# Inferring atomic multipoles and a damping radius in GFN2-xTB

## Cumulative atomic multipoles

The tight-binding model GFN2-xTB gives each atom a charge, a dipole and a quadrupole. We count charge in units of the elementary charge $e$ and write $k=e^2/4\pi\varepsilon_0$.

Atom $A$ has core charge $Z_A$ at $\mathbf R_A$. The real basis functions $\phi_m$ have overlaps $S_{mn}=\langle m|n\rangle$, position integrals $\mathbf D_{mn}=\langle m|\mathbf r|n\rangle$ and a spin-summed density matrix $P_{mn}$. Split the total charge density into atomic shares,

$$\rho_A=Z_A\,\delta(\mathbf r-\mathbf R_A)-\sum_{m\in A}\sum_n P_{mn}\phi_m\phi_n .$$

With $\mathbf x_A=\mathbf r-\mathbf R_A$, the moments of each share about its own nucleus are

$$q_A=Z_A-\sum_{m\in A}\sum_nP_{mn}S_{mn},\qquad \boldsymbol\mu_A=\sum_{m\in A}\sum_nP_{mn}(\mathbf R_AS_{mn}-\mathbf D_{mn}),$$

$$\mathsf T_A=\frac12\int\rho_A\,(3\mathbf x_A\mathbf x_A^{\mathsf T}-x_A^2\mathsf 1)\,d^3r .$$

In $q_A\mathbf R_A+\boldsymbol\mu_A$ the overlap terms cancel, so

$$\sum_A(q_A\mathbf R_A+\boldsymbol\mu_A)=\sum_AZ_A\mathbf R_A-\sum_{m,n}P_{mn}\mathbf D_{mn}.\tag{1}$$

The right side is the exact dipole of the cores and the density described by $P$. The moments are cumulative: the atomic dipoles restore what the point charges miss.

## The pair energy

Let $\mathbf R=\mathbf R_B-\mathbf R_A$ and $\mathbf d=\mathbf x_B-\mathbf x_A$ for one charge element on each atom. For $d<R$,

$$\frac1{|\mathbf R+\mathbf d|}=\frac1R-\frac{\mathbf R\cdot\mathbf d}{R^3}+\frac{3(\mathbf R\cdot\mathbf d)^2-R^2d^2}{2R^5}+\dots$$

Integrate each term over $\rho_A$ and $\rho_B$. The first gives the isotropic charge–charge energy. The next two, of order $R^{-2}$ and $R^{-3}$, are multiplied by damping factors to define the anisotropic pair energy:

$$\begin{aligned}\frac Ek={}&f_3\,\frac{q_B\,\boldsymbol\mu_A\cdot\mathbf R-q_A\,\boldsymbol\mu_B\cdot\mathbf R}{R^3}\\&+f_5\,\frac{q_A\mathbf R\cdot\mathsf T_B\mathbf R+q_B\mathbf R\cdot\mathsf T_A\mathbf R-3(\boldsymbol\mu_A\cdot\mathbf R)(\boldsymbol\mu_B\cdot\mathbf R)+R^2\boldsymbol\mu_A\cdot\boldsymbol\mu_B}{R^5},\end{aligned}\tag{2}$$

$$f_n=\frac1{1+6(R_0/R)^{a_n}} .$$

Here $R_0$ is the damping radius of the pair. The exponents are assumed to be $a_3$ = 3 and $a_5$ = 4.

## The model dimer and its data

Take two model water molecules in a process gas, with their oxygens $R$ = 2.9 Å apart. Each is neutral, rigid and of $C_{2v}$ symmetry, and its moments are frozen. Its axis $\mathbf u$ points from the oxygen to the midpoint of the hydrogens, an assumed distance $b$ = 0.59 Å away.

The oxygen carries a charge $q$, a dipole $\mu\mathbf u$ and an axial quadrupole component $t=\mathbf u\cdot\mathsf T\mathbf u$. Each hydrogen is assumed to carry $-q/2$ and no higher moment. By Eq. (1), the molecular dipole along $\mathbf u$ is

$$p=\mu-qb.\tag{3}$$

Both axes lie on the O–O line: $\mathbf u_A=s_A\mathbf R/R$ and $\mathbf u_B=s_B\mathbf R/R$, with signs $s_A,s_B=\pm1$. The following values, made for the exercise, represent the O–O term (2) from a calculation resolved by atom pairs.

| Orientation | $(s_A,s_B)$ | Energy (meV) |
|---|---|---|
| Hydrogens facing, $E_1$ | $(+,-)$ | −67.1 |
| Oxygens facing, $E_2$ | $(-,+)$ | 104.9 |
| Head to tail, $E_3$ | $(+,+)$ | 6.6 |

Each energy has a standard error $\sigma$ = 0.3 meV. A fourth made-up value is $p$ = 0.420 ± 0.004 e Å. The four errors are independent.

**Find $q$, $\mu$, $t$ and $R_0$, with their errors.**

## Inversion

For these orientations Eq. (2) becomes

$$E=(s_A-s_B)X-2s_As_BY+2W,$$

$$X=\frac{kf_3q\mu}{R^2},\qquad Y=\frac{kf_5\mu^2}{R^3},\qquad W=\frac{kf_5qt}{R^3}.\tag{4}$$

The three energies therefore separate the three interactions:

- Charge–dipole: $X=(E_1-E_2)/4$ = −43 meV.
- Dipole–dipole: $Y=(E_1+E_2-2E_3)/8$ = 3.075 meV.
- Charge–quadrupole: $W=(E_1+E_2+2E_3)/8$ = 6.375 meV.

Since $X<0$, $q$ and $\mu$ have opposite signs. Equation (3) with $p>0$ then requires $\mu>0$ and $q<0$. With $z=R_0/R$, Eq. (4) gives

$$\mu(z)=\sqrt{\frac{YR^3(1+6z^4)}k},\qquad q(z)=\frac{XR^2(1+6z^3)}{k\,\mu(z)} .$$

Here $\mu$ grows without bound as $z$ increases. The magnitude of $q$ grows too, because

$$\frac{d\ln|q|}{dz}=\frac{6z^2(3-2z+6z^4)}{(1+6z^3)(1+6z^4)}$$

is positive for $z>0$: $2z<3$ up to $z=1$, and $2z<6z^4$ beyond it. Equation (3) thus has a single positive root if $p$ exceeds the undamped value $\mu(0)-q(0)b$ = 0.277 e Å, as it does here.

The root is $z$ = 0.551, where $f_3$ = 0.499 and $f_5$ = 0.644. This fixes $R_0$, $\mu$ and $q$, and then $t=WR^3/(kf_5q)$.

Compared with the given $p$ = 0.420 e Å, the molecular dipole $\mu(z)-q(z)b$ that the energies imply is too small for weak damping and too large for strong damping, as the plot against $z$ shows at fixed $X$, $Y$, $R$, $b$ and exponents. The curve starts flat at the undamped value 0.277 e Å and crosses $p$ once, at $z$ = 0.551. Of its two parts, the point charges' $-q(z)b$ exceeds the oxygen's $\mu(z)$ over the whole range shown.

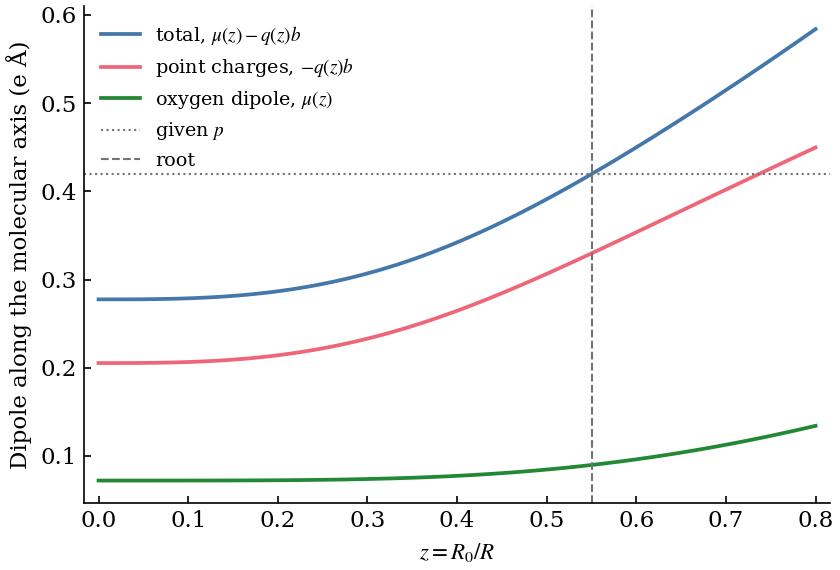

## How the errors carry through

Write $\hat y=\delta y/y$ for a small relative change of any quantity $y$. Define $w=\mu/p$ and $g_n=-\partial\ln f_n/\partial\ln R_0=a_n(1-f_n)$. At fixed $R$, $b$ and exponents, Eqs. (3) and (4) give, to first order,

$$\hat X=\hat q+\hat\mu-g_3\hat R_0,\qquad \hat Y=2\hat\mu-g_5\hat R_0,$$

$$\hat W=\hat q+\hat t-g_5\hat R_0,\qquad \hat p=w\hat\mu+(1-w)\hat q .$$

Eliminating $\hat\mu$ and $\hat q$ from the last relation yields

$$\hat R_0=\frac{\hat p-(1-w)\hat X-(w-\tfrac12)\hat Y}{G},\qquad G=(1-w)g_3+(w-\tfrac12)g_5,$$

and back-substitution gives

$$\hat\mu=\tfrac12(\hat Y+g_5\hat R_0),\qquad \hat q=\hat X-\hat\mu+g_3\hat R_0,\qquad \hat t=\hat W-\hat q+g_5\hat R_0 .$$

Because $X$, $Y$ and $W$ share data, propagate from the four independent inputs. Shift each by its standard error in turn, evaluate these relations, and add the resulting changes in quadrature.

| Parameter | Value ± standard error | Error from energies (%) | Error from $p$ (%) |
|---|---|---|---|
| $q$ (e) | -0.559 ± 0.006 | 0.62 | 0.97 |
| $\mu$ (e Å) | 0.0899 ± 0.0022 | 2.3 | 0.88 |
| $t$ (e Å²) | -0.0300 ± 0.0007 | 2.2 | 0.78 |
| $R_0$ (Å) | 1.598 ± 0.027 | 1.1 | 1.2 |

These parameters are the model's, and they rest on the frozen moments, the point-charge hydrogens and the assumed $b$ and exponents.

## Reading the result

The oxygen dipole supplies 21% of the molecular dipole. Its error comes mainly from the energies: $Y$ is a small difference of larger values, and its standard error $\sqrt6\,\sigma/8$ amounts to 3.0% of it. The error of the charge comes mainly from $p$.

The damping radius is inferred from the weakening of the interaction, so its sensitivity factor $G$ tends to zero as $R_0/R\to0$. Here $G$ = 0.774. With the same parameters at twice the separation, $G$ falls to 0.225, and the error that $p$ contributes to $R_0$ rises from 1.2% to 4.2%.